\section*{Surface recombination length from two boron markers}

\subsection*{Problem}
Two thin layers of a boron superlattice in silicon lie between the surface and a deep Si implant. The sample is annealed at 815 $^\circ$C for $t=$ 180 s. An unimplanted control is annealed at the same temperature for $t_0=$ 18000 s. The readings below were made up for this exercise and rounded as data are. Here $x$ is the depth of a layer's centre and $v$ the growth of its variance; errors are independent standard errors, and the times carry none.

\begin{center}
\begin{tabular}{lcc}
Layer & $x$ (nm) & $v$ (nm$^2$)\\
1 & 100 $\pm$ 2 & 230 $\pm$ 5\\
2 & 300 $\pm$ 2 & 475 $\pm$ 5\\
control & -- & $v_0=$ 250 $\pm$ 10
\end{tabular}
\end{center}

Infer the surface recombination length $L=D_I/k_s$ and the gradient $G$ of the interstitial supersaturation $S=C_I/C_I^*$, with their errors.

\subsection*{Solution}
\textbf{1. Profile.} Premises: the source is steady and lies below both layers, transport is one-dimensional, and interstitials recombine at the surface $x=0$ but not between it and the source. With $s=S-1$,
\begin{equation}
\frac{d^2s}{dx^2}=0,\qquad D_I\frac{ds}{dx}\bigg|_0=k_s\,s(0)
\quad\Rightarrow\quad s=G(x+L).
\end{equation}
The line extrapolates to zero at $x=-L$.

\textbf{2. From broadening to supersaturation.} Let dilute boron move solely as pairs with interstitials, their concentration being proportional to $Sc$, where $c$ is the boron concentration. Then
\begin{equation}
\frac{\partial c}{\partial t}=D^*\frac{\partial^2(Sc)}{\partial x^2},
\end{equation}
where $D^*$ is the boron diffusivity at $S=1$. For a layer whose profile vanishes on both sides, integration by parts leaves its mean depth fixed and makes its variance grow at the rate $2D^*\langle S\rangle$. Since $S$ is linear, $\langle S\rangle=S(x_i)$. The control has $S=1$, so
\begin{equation}
w=2D^*t=\frac{t}{t_0}v_0,\qquad s_i=\frac{v_i}{w}-1 .
\end{equation}
The data give $w=$ 2.50 nm$^2$, $s_1=$ 91 and $s_2=$ 189.

\textbf{3. Inversion.} Dividing $s_1=G(x_1+L)$ by $s_2=G(x_2+L)$ eliminates $G$; subtracting them eliminates $L$:
\begin{equation}
L=\frac{x_2s_1-x_1s_2}{s_2-s_1},\qquad G=\frac{s_2-s_1}{x_2-x_1}.
\end{equation}

The line through both layers is compared here with that of a perfect sink at the surface, $L=0$, drawn through layer 2 alone; $s$ is plotted against depth, and to the left of $x=0$ both lines are only extrapolations. The perfect sink would give $s=$ 63 at layer 1, where the data give 91. The line through both layers is still above zero at the surface and reaches it only 85.7 nm outside, which is the length $L$.

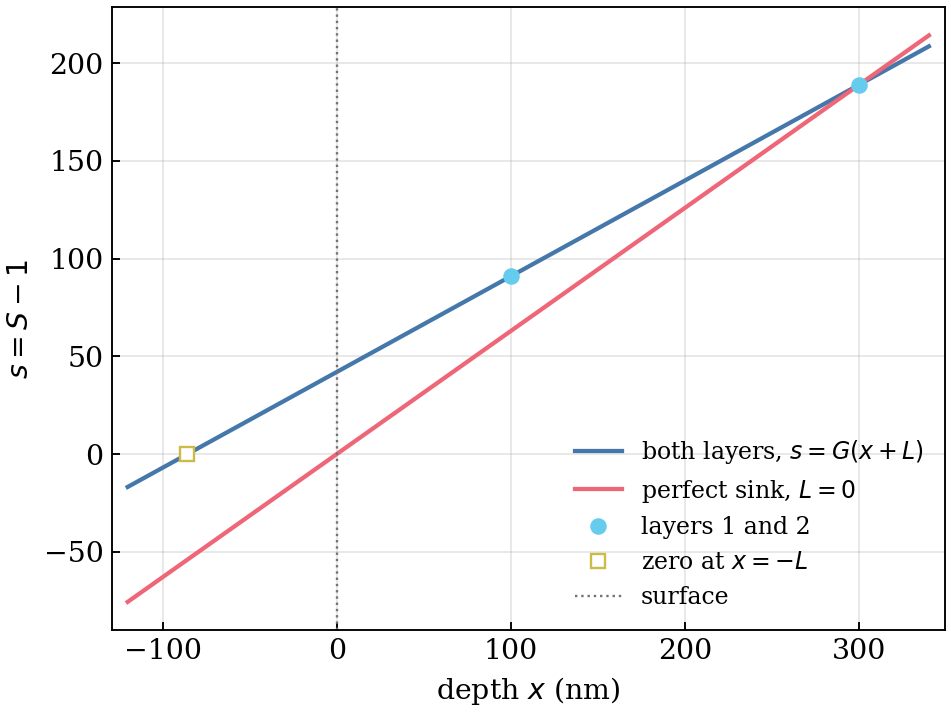

\textbf{4. Errors.} The control enters both $s_1$ and $s_2$, so their errors are correlated. Write $L$ in the independent readings, with $\Delta=x_2-x_1$ and $\delta=v_2-v_1$:
\begin{equation}
L=\frac{x_2(v_1-w)-x_1(v_2-w)}{\delta}.
\end{equation}
Its derivatives are
\begin{equation}
\begin{aligned}
\frac{\partial L}{\partial v_1}&=\frac{\Delta(v_2-w)}{\delta^2}, &
\frac{\partial L}{\partial v_2}&=-\frac{\Delta(v_1-w)}{\delta^2}, &
\frac{\partial L}{\partial w}&=-\frac{\Delta}{\delta},\\
\frac{\partial L}{\partial x_1}&=-\frac{v_2-w}{\delta}, &
\frac{\partial L}{\partial x_2}&=\frac{v_1-w}{\delta}. &&
\end{aligned}
\end{equation}
Multiplied by the errors, with $\sigma_w=(t/t_0)\sigma_{v_0}$, they contribute in magnitude 7.9 nm ($v_1$), 3.8 nm ($v_2$), 0.082 nm ($v_0$), 3.9 nm ($x_1$) and 1.9 nm ($x_2$). To first order, $\sigma_L$ is the root of the sum of their squares. The broadening of the shallower layer contributes most.

For $G=\delta/(w\Delta)$, likewise to first order,
\begin{equation}
\left(\frac{\sigma_G}{G}\right)^2=
\frac{\sigma_{v_1}^2+\sigma_{v_2}^2}{\delta^2}
+\frac{\sigma_w^2}{w^2}
+\frac{\sigma_{x_1}^2+\sigma_{x_2}^2}{\Delta^2}.
\end{equation}

\textbf{Answer.}
$L=$ (85.7 $\pm$ 9.7) nm and
$G=$ (0.490 $\pm$ 0.025) nm$^{-1}$.

The data fix the ratio $D_I/k_s$, not its two members: a common factor in $D_I$ and $k_s$ leaves $L$, and at given $G$ the whole profile, unchanged.